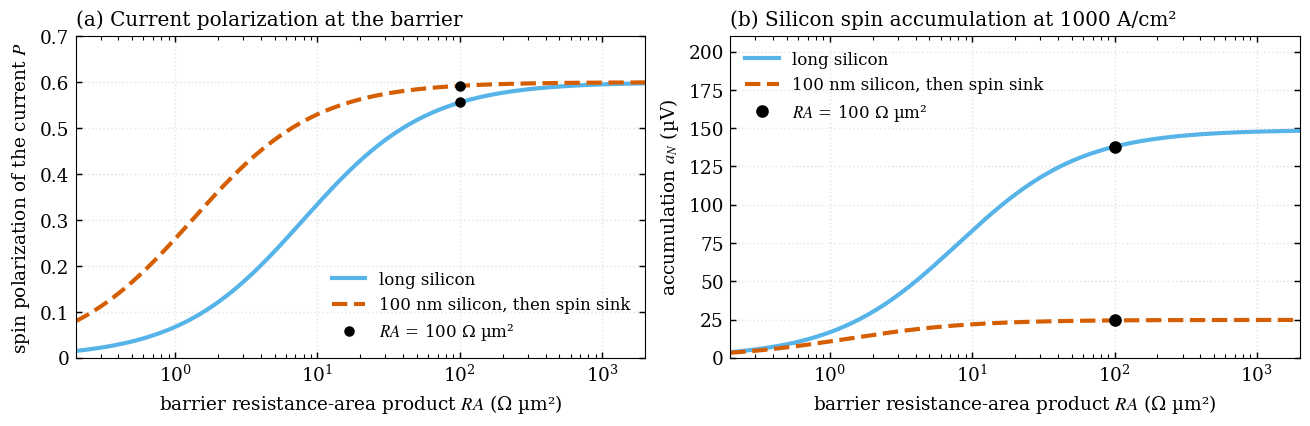

How far does a spin diffuse in this silicon before it relaxes? The curves model injection from a ferromagnet through a spin-selective tunnel barrier, using rough material parameters and no spin flips in the barrier.

Let $a$ be the voltage difference between the two spin populations, $a_N$ its value at the barrier, $\rho$ the silicon resistivity and $\lambda$ the spin diffusion length. Diffusion with relaxation gives $a''=a/\lambda^2$. With a perfect sink at $x=L$,

$$a=a_N\frac{\sinh[(L-x)/\lambda]}{\sinh(L/\lambda)}.$$

The injected spin current is therefore

$$J_s=-\frac{a'(0)}{2\rho}=\frac{a_N}{2r},\qquad r=\rho\lambda\tanh\frac{L}{\lambda}.$$

For long silicon, $r=\rho\lambda$. At high $RA$ both curves in (a) reach the same polarization, so at equal current $J_s$ is equal too, and

$$\frac{a_N^{\text{short}}}{a_N^{\text{long}}}=\tanh\frac{L}{\lambda}.$$

Divide the two plateau heights in (b): the quotient is about $1/6$. Since $\tanh u\approx u$ for small $u$, $\lambda\approx6L\approx600$ nm.

Panel (a) tests this horizontally. With the metal's tiny spin resistance neglected, $P$ reaches half its plateau at an $RA$ proportional to $r$. Follow the height 0.3 across both curves: the two $RA$ values should have the same quotient, and they do.